\section{Corner rounding in the Gaussian threshold model}

An isolated convex right-angled corner loses its tip when the written dose is blurred by a Gaussian of standard deviation $s$ and then cut at half its large-area value. The printed contour crosses the corner's bisector at the distance $d$ from the drawn corner, with radius of curvature $R$ there:
\begin{equation}
d=0.771\,s,\qquad R=1.37\,s .
\label{eq:result}
\end{equation}
Two derivations follow. The first uses coordinates along the drawn edges and differentiates the contour implicitly. The second uses coordinates along and across the bisector and obtains the dose from its gradient.

\subsection{Model and conventions}

The written feature is the quadrant $x>0$, $y>0$, with its drawn corner at the origin. The dose is normalised so that a uniformly written plane receives the value 1. The blurred dose is the convolution of the written pattern with an isotropic Gaussian of unit integral, and the feature prints where this dose is at least $1/2$. The distance $d$ is positive when the contour lies inside the drawn feature.

Lengths are measured in units of $s$:
\begin{equation}
\xi=\frac{x}{s},\qquad \eta=\frac{y}{s},\qquad \delta=\frac{d}{s},\qquad \rho=\frac{R}{s}.
\end{equation}
The standard normal density and its cumulative function are
\begin{equation}
\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad
\Phi(t)=\int_{-\infty}^{t}\varphi(t')\,dt'=\frac12\left[1+\operatorname{erf}\!\left(\frac{t}{\sqrt2}\right)\right].
\label{eq:phi}
\end{equation}
They satisfy $\Phi'=\varphi$, $\varphi'(t)=-t\varphi(t)$ and $\Phi(-t)=1-\Phi(t)$. The dose at $(\xi,\eta)$ is
\begin{equation}
E(\xi,\eta)=\int_0^\infty\!\!\int_0^\infty \varphi(\xi-\xi')\,\varphi(\eta-\eta')\,d\xi'\,d\eta' .
\label{eq:dose}
\end{equation}

\subsection{First derivation: coordinates along the edges}

\paragraph{The contour.} The integrand of (\ref{eq:dose}) is a product of a function of $\xi'$ and a function of $\eta'$, and the limits are independent. The substitution $t=\xi-\xi'$ turns the first factor into
\begin{equation}
\int_0^\infty\varphi(\xi-\xi')\,d\xi'=\int_{-\infty}^{\xi}\varphi(t)\,dt=\Phi(\xi),
\end{equation}
and the second factor follows in the same way. The printed contour is therefore
\begin{equation}
\Phi(\xi)\,\Phi(\eta)=\frac12 .
\label{eq:contour}
\end{equation}
Since $\Phi<1$, both factors must exceed $1/2$, so $\xi>0$ and $\eta>0$ everywhere on the contour. As $\eta\to\infty$, $\Phi(\eta)\to1$ and hence $\xi\to0$. Far from the corner the printed edge thus approaches the drawn edge, and the displacement found below belongs to the corner.

\paragraph{The diagonal distance.} On the bisector $\xi=\eta=a$, equation (\ref{eq:contour}) becomes
\begin{equation}
\Phi(a)=\frac{1}{\sqrt2}.
\label{eq:a}
\end{equation}
The function $\Phi$ increases strictly from 0 to 1, so there is one root, $a=0.5450$. The point $(a,a)$ lies at the distance $\delta=\sqrt2\,a$ from the origin. With (\ref{eq:phi}) and $a/\sqrt2=\delta/2$, equation (\ref{eq:a}) reads
\begin{equation}
\operatorname{erf}\!\left(\frac{\delta}{2}\right)=\sqrt2-1,\qquad \delta=0.7707.
\label{eq:delta}
\end{equation}

\paragraph{The curvature.} Take the logarithm of (\ref{eq:contour}) and write $g=\ln\Phi$. Then $g(\xi)+g(\eta)=-\ln2$. Let
\begin{equation}
\lambda(t)=g'(t)=\frac{\varphi(t)}{\Phi(t)} .
\end{equation}
The quotient rule and $\varphi'=-t\varphi$ give
\begin{equation}
g''(t)=\frac{-t\varphi(t)}{\Phi(t)}-\frac{\varphi(t)^2}{\Phi(t)^2}=-\lambda(t)\,[\,t+\lambda(t)\,].
\label{eq:gpp}
\end{equation}
Regard $\eta$ as a function of $\xi$ along the contour. One differentiation gives
\begin{equation}
g'(\xi)+g'(\eta)\,\eta'=0,
\end{equation}
and a second gives
\begin{equation}
g''(\xi)+g''(\eta)\,\eta'^2+g'(\eta)\,\eta''=0 .
\label{eq:second}
\end{equation}
At $\xi=\eta=a$ the first relation yields $\eta'=-1$. Equations (\ref{eq:second}) and (\ref{eq:gpp}) then yield
\begin{equation}
\eta''=-\frac{2g''(a)}{g'(a)}=2\,[\,a+\lambda(a)\,].
\end{equation}
The curvature of a plane graph is $\eta''/(1+\eta'^2)^{3/2}$, and here the denominator is $2\sqrt2$. Hence
\begin{equation}
\frac1\rho=\frac{a+\lambda(a)}{\sqrt2},\qquad
\lambda(a)=\sqrt2\,\varphi(a),
\label{eq:rho1}
\end{equation}
where the second equality uses (\ref{eq:a}). With $\lambda(a)=0.4863$ this gives $\rho=1.371$. In terms of $\delta$, since $a^2/2=\delta^2/4$,
\begin{equation}
\frac1\rho=\frac{\delta}{2}+\frac{e^{-\delta^2/4}}{\sqrt{2\pi}} .
\label{eq:rhodelta}
\end{equation}

\paragraph{The nearest point.} On the contour $\xi$ and $\eta$ are positive, so (\ref{eq:gpp}) makes both $g''(\xi)$ and $g''(\eta)$ negative, while $g'(\eta)$ is positive. Equation (\ref{eq:second}) then gives $\eta''>0$ along the whole contour. The printed region lies above this convex graph and is itself a closed convex set. Such a set has one point nearest to the origin. Reflection in the bisector maps the set onto itself and leaves the origin fixed, so the nearest point lies on the bisector. The distance $d$ is therefore the shortest distance from the drawn corner to the printed contour.

\subsection{Second derivation: coordinates along the bisector}

\paragraph{The dose as a wedge integral.} Introduce the rotated coordinates
\begin{equation}
u=\frac{\xi+\eta}{\sqrt2},\qquad v=\frac{\eta-\xi}{\sqrt2}.
\end{equation}
The bisector is the line $v=0$, and the feature is the wedge $|v|<u$. Rotation preserves areas and distances, so the isotropic kernel keeps its form. Let $(p,q)$ denote a written point in these coordinates. Its contribution is integrated over $-p<q<p$ and then over $p>0$:
\begin{equation}
E(u,v)=\int_0^\infty \varphi(p-u)\,B(p,v)\,dp,\qquad
B(p,v)=\Phi(p-v)-\Phi(-p-v).
\label{eq:wedge}
\end{equation}

\paragraph{The gradient along the bisector.} Because $\partial_u\varphi(p-u)=-\partial_p\varphi(p-u)$, the derivative with respect to $u$ can be integrated by parts. The boundary term vanishes at $p=0$, where $B(0,v)=0$, and at infinity, where $\varphi$ vanishes. What remains is
\begin{equation}
\frac{\partial E}{\partial u}=\int_0^\infty\varphi(p-u)\,[\varphi(p-v)+\varphi(p+v)]\,dp .
\end{equation}
On the bisector this is
\begin{equation}
\left.\frac{\partial E}{\partial u}\right|_{v=0}=2\int_0^\infty\varphi(p)\,\varphi(p-u)\,dp .
\label{eq:Eu}
\end{equation}
Completing the square,
\begin{equation}
p^2+(p-u)^2=2\left(p-\frac u2\right)^2+\frac{u^2}{2},
\label{eq:square}
\end{equation}
gives
\begin{equation}
\left.\frac{\partial E}{\partial u}\right|_{v=0}
=\frac{e^{-u^2/4}}{\pi}\int_0^\infty e^{-(p-u/2)^2}dp
=\frac{e^{-u^2/4}}{2\sqrt\pi}\left[1+\operatorname{erf}\!\left(\frac u2\right)\right].
\end{equation}

\paragraph{The diagonal distance.} Define $w(u)=1+\operatorname{erf}(u/2)$. Its derivative is $w'=e^{-u^2/4}/\sqrt\pi$, so the gradient is a total derivative:
\begin{equation}
\left.\frac{\partial E}{\partial u}\right|_{v=0}=\frac{w\,w'}{2}=\frac{d}{du}\,\frac{w^2}{4}.
\end{equation}
The constant of integration follows from symmetry. Seen from the drawn corner, the wedge covers one quarter of the full angle, and the kernel depends on distance alone. Hence $E(0,0)=1/4$. Since $w(0)=1$,
\begin{equation}
E(u,0)=\frac14\left[1+\operatorname{erf}\!\left(\frac u2\right)\right]^2 .
\label{eq:Eu0}
\end{equation}
Setting $E(\delta,0)=1/2$ and taking the positive root, because $w>0$, gives $w(\delta)=\sqrt2$. This is $\operatorname{erf}(\delta/2)=\sqrt2-1$, with the root $\delta=0.7707$.

\paragraph{The curvature as a mean position.} Near the bisector write the contour as $u=U(v)$, with $U(0)=\delta$. This is possible because $\partial E/\partial u>0$ there. The wedge and the kernel are symmetric under $v\to-v$, so $E$ is even in $v$ and $U'(0)=0$. Differentiating $E(U(v),v)=1/2$ twice and setting $v=0$ leaves
\begin{equation}
\frac{\partial^2E}{\partial v^2}+\frac{\partial E}{\partial u}\,U''(0)=0 .
\label{eq:Upp}
\end{equation}
The second derivative acts on $B$ alone:
\begin{equation}
\left.\frac{\partial^2B}{\partial v^2}\right|_{v=0}=\varphi'(p)-\varphi'(-p)=-2p\,\varphi(p).
\end{equation}
Since $U'(0)=0$, the curvature equals $U''(0)$. Equations (\ref{eq:Eu}) and (\ref{eq:Upp}) give
\begin{equation}
\frac1\rho=U''(0)=
\frac{\displaystyle\int_0^\infty p\,\varphi(p)\,\varphi(p-\delta)\,dp}
{\displaystyle\int_0^\infty \varphi(p)\,\varphi(p-\delta)\,dp}.
\label{eq:mean}
\end{equation}
The curvature in units of $1/s$ is thus the mean of $p$ along a drawn edge, each edge point being weighted by its Gaussian contribution at the printed corner point. Indeed, the edge point $(p,\pm p)$ lies at the squared distance $(p-\delta)^2+p^2$ from that point.

By (\ref{eq:square}) the weight is proportional to $e^{-(p-b)^2}$ with $b=\delta/2$. Writing $p=b+(p-b)$ in the numerator gives
\begin{equation}
\int_0^\infty p\,e^{-(p-b)^2}dp=b\int_0^\infty e^{-(p-b)^2}dp+\frac{e^{-b^2}}{2}.
\end{equation}
The remaining integral equals $\sqrt\pi\,w(\delta)/2=\sqrt{\pi/2}$. Division by it yields
\begin{equation}
\frac1\rho=\frac\delta2+\frac{e^{-\delta^2/4}}{\sqrt{2\pi}}=0.7292,
\end{equation}
which agrees with (\ref{eq:rhodelta}) and gives $\rho=1.371$. The positive sign of $U''(0)$ places the centre of curvature inside the feature, at the distance $d+R$ from the drawn corner.

\subsection{A mask corner in numbers}

Consider a model mask writer with an assumed blur of $s=12$ nm at mask scale. The results are
\begin{equation}
d=9.25\ \mathrm{nm},\qquad R=16.5\ \mathrm{nm},\qquad d+R=25.7\ \mathrm{nm}.
\end{equation}
For an assumed reduction ratio of 4, geometric scaling turns these mask lengths into a diagonal distance of 2.31 nm and a radius of 4.11 nm in wafer coordinates.

The two lengths do not belong to a single circular fillet. A circle of radius $r$ tangent to both drawn edges has its centre at the distance $\sqrt2\,r$ from the corner, so its arc crosses the bisector at $(\sqrt2-1)\,r$. Matching this to $d$ requires
\begin{equation}
r=\frac{d}{\sqrt2-1}=22.3\ \mathrm{nm},
\end{equation}
which is larger than $R$. A radius inferred from the diagonal distance by the fillet formula therefore overestimates the local radius of curvature in this model.

The comparison of the printed contour with the two circles is plotted for $s=12$ nm on one side of the bisector, the other side being its mirror image; the drawn corner is at the origin. All three curves meet the bisector at the distance $d$. The circle of radius $R$ follows the contour near the bisector and rises above it farther out, while the fillet of radius $r$ bends less there and runs between the contour and the drawn edge.

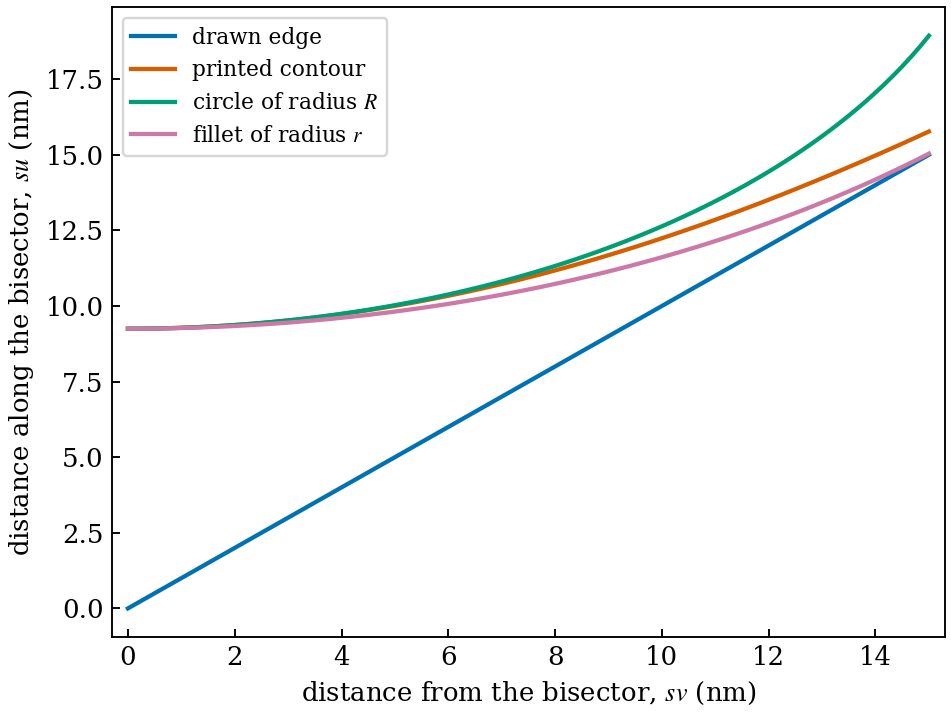

Equation (\ref{eq:contour}) also gives the reach of the rounding along an edge. Let the printed edge be displaced by $x=1$ nm from the drawn edge $x=0$. The corresponding height $y$ satisfies
\begin{equation}
\Phi\!\left(\frac ys\right)=\frac{1}{2\,\Phi(x/s)},\qquad y=18.4\ \mathrm{nm}.
\end{equation}
Since $\eta'<0$ on the contour, the displacement is smaller than 1 nm at every greater height.

\subsection{What each route assumes}

Both routes assume that the dose is linear in the written pattern, that the blur is the same at every position, and that one constant threshold defines the contour. Both extend the drawn edges to infinity, which is the meaning of an isolated corner in (\ref{eq:dose}) and (\ref{eq:wedge}).

\paragraph{First route.} The factorisation requires a kernel that is a product of a function of $x$ and a function of $y$, with the drawn edges parallel to these axes. The slope $-1$ on the bisector follows here from the equality of the two factors. The Gaussian form enters through $\Phi$ and $\varphi'=-t\varphi$. If the standard deviations along $x$ and $y$ are $s_x$ and $s_y$, the contour is still a product,
\begin{equation}
\Phi\!\left(\frac{x}{s_x}\right)\Phi\!\left(\frac{y}{s_y}\right)=\frac12 ,
\end{equation}
but the point with equal factors is $(s_xa,\,s_ya)$, which leaves the bisector when $s_x\ne s_y$.

\paragraph{Second route.} The value $E(0,0)=1/4$ is obtained here from a kernel that depends on distance alone. The vanishing slope $U'(0)$ is obtained from mirror symmetry about the bisector, and (\ref{eq:wedge}) uses a kernel that factorises along and across it. The isotropic Gaussian meets all three conditions. The right angle enters through the limits $\pm p$ and the quarter of the full angle. For a wedge of half-angle $\beta$, with $0<\beta<\pi/2$ and $m=\tan\beta$, the limits become $\pm mp$ and $E(0,0)=\beta/\pi$. The same differentiations then give
\begin{equation}
\frac1\rho=
\frac{\displaystyle\int_0^\infty p\,\varphi(mp)\,\varphi(p-\delta)\,dp}
{\displaystyle\int_0^\infty \varphi(mp)\,\varphi(p-\delta)\,dp},
\end{equation}
where $\delta$ is the diagonal distance for that wedge. The mean-position form of the curvature thus survives a change of corner angle, whereas the product form (\ref{eq:contour}) rests on perpendicular edges.